**Guided modes of a double nitride core: predict, then calculate**

Two nitride cores of thickness d = 300 nm, separated by a silica gap g = 800 nm, lie between thick silica claddings. The vacuum wavelength is λ = 1550 nm. The model assumes lossless, non-magnetic layers with assumed indices n_N = 2.0 for nitride and n_O = 1.45 for silica. How does the splitting between its two coupled TE modes respond when one dimension changes?

**Step 1. The mode condition**

Let x run across the layers, and let the mode travel along z as exp(iβz), with β = k₀N and k₀ = 2π/λ. For TE light, E and E′ = dE/dx are continuous at every interface. A matrix M therefore carries (E, E′) from the front of the stack to its back.

Before the stack the field grows as exp(γ_c x), so it enters as (1, γ_c). It leaves as

(M₁₁ + γ_c M₁₂, M₂₁ + γ_c M₂₂).

*Pause: what must this vector satisfy for a bound mode?*

Behind the stack the field decays as exp(−γ_s x), so E′ = −γ_s E there:

M₂₁ + γ_c M₂₂ + γ_s M₁₁ + γ_s γ_c M₁₂ = 0.

**Step 2. Two cores**

For n_O < N < n_N, define k = k₀√(n_N² − N²) and γ = k₀√(N² − n_O²). Both claddings are silica, so γ_c = γ_s = γ. The layer matrices, with rows separated by semicolons, are

core: P = [cos kd, (sin kd)/k; −k sin kd, cos kd]

gap: G = [cosh γg, (sinh γg)/γ; γ sinh γg, cosh γg].

With M = P₂GP₁, the condition becomes

A₁A₂ = B₁B₂ exp(−2γg),

where, for each core thickness d_j,

A_j = 2γ cos kd_j + (γ²/k − k) sin kd_j

B_j = (k + γ²/k) sin kd_j.

*Pause: what remains when the gap is very wide?*

The right side vanishes, leaving A_j = 0, the condition for one isolated core. Its fundamental mode obeys tan(kd/2) = γ/k. Call its index N₀.

For equal cores, A = ±B exp(−γg). At N₀, B = 2γ and

dA/dN = k₀²N(k² + γ²)(d + 2/γ)/k² > 0.

To first order in exp(−γg), the two modes lie at N₀ ± δ, with

δ = 2k²γ² exp(−γg) / [k₀²N(k² + γ²)(2 + γd)],

evaluated at N₀. The splitting is S = N₊ − N₋ ≈ 2δ. Here N₀ = 1.6786 and 1/γ = 292 nm.

**Step 3. Make three predictions**

Each change starts from the original stack.

**Change A: widen the gap to 1000 nm.** *Do the modes approach each other or separate?*

N₀ belongs to an isolated core, so the gap leaves it fixed. In δ, the gap enters through exp(−γg). The modes approach each other, and S is multiplied by about exp(−γΔg) = 0.504, where Δg is the added gap width.

**Change B: thicken both cores to 330 nm.** *Which way does each index move, and what happens to S?*

The isolated-core condition gives d = (2/k) arctan(γ/k). As N rises, k falls and γ/k rises, so d rises with N. Conversely, a thicker core has a larger N₀, here 1.7016. Its larger γ weakens the coupling across the gap: the exponential changes by a factor 0.865. The remaining factor in δ changes by 0.970. Together they multiply S by about 0.839, while both mode indices rise.

**Change C: thicken one core to 330 nm.** *Will S shrink again?*

Now the isolated cores have different indices N₁ and N₂. Linearising each A_j about its own N_j gives

(N − N₁)(N − N₂) ≈ δ₁δ₂,

where δ_j is δ evaluated for core j. Hence

S ≈ √[(N₂ − N₁)² + 4δ₁δ₂].

The coupling term falls, but the mismatch adds (N₂ − N₁)². With N₂ − N₁ = 0.0230 and an original splitting of about 0.0226, the added term outweighs the loss. S grows by a factor of about 1.37.

**Step 4. Check against the full condition**

Solving A₁A₂ = B₁B₂ exp(−2γg) numerically, without expanding in exp(−γg), gives:

- Original: N₊ = 1.6891, N₋ = 1.6663, S = 0.0228 (estimate 0.0226).
- A, wider gap: N₊ = 1.6841, N₋ = 1.6726, S = 0.0114 (estimate 0.0114).
- B, both cores thicker: N₊ = 1.7105, N₋ = 1.6914, S = 0.0191 (estimate 0.0189).
- C, one core thicker: N₊ = 1.7049, N₋ = 1.6738, S = 0.0311 (estimate 0.0309).

All three predicted signs are confirmed. Compare B with C: the same thickening reduces the splitting when both cores receive it, and increases the splitting when one does. In B the cores stay matched and their coupling weakens; in C the index mismatch outweighs that weakening.

The plot below shows S from the full condition as both cores, or only one, are thickened from 300 nm, with the gap held at 800 nm and the wavelength at 1550 nm. At 330 nm, the thickness used in B and C, the curve for two thickened cores lies below the original splitting and the curve for one lies above it.

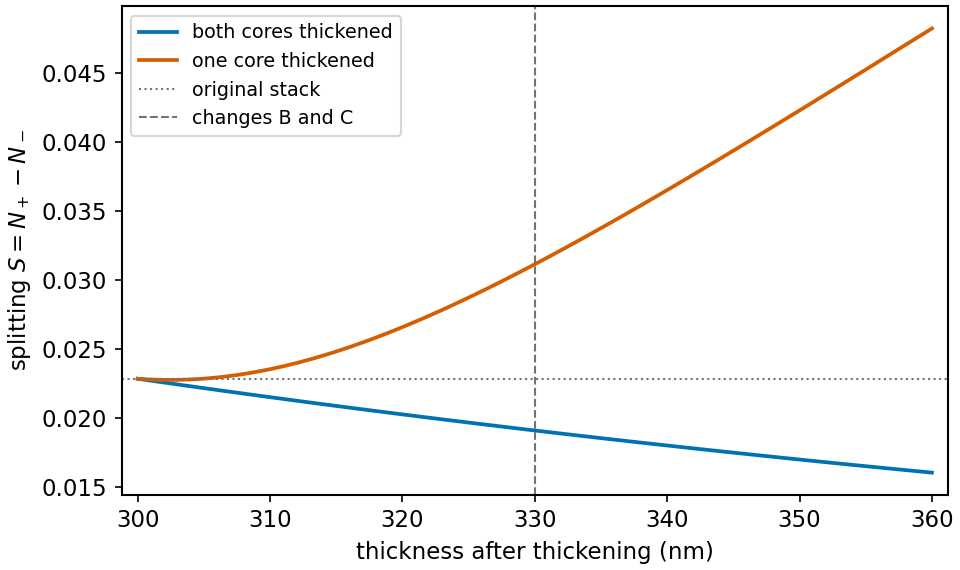

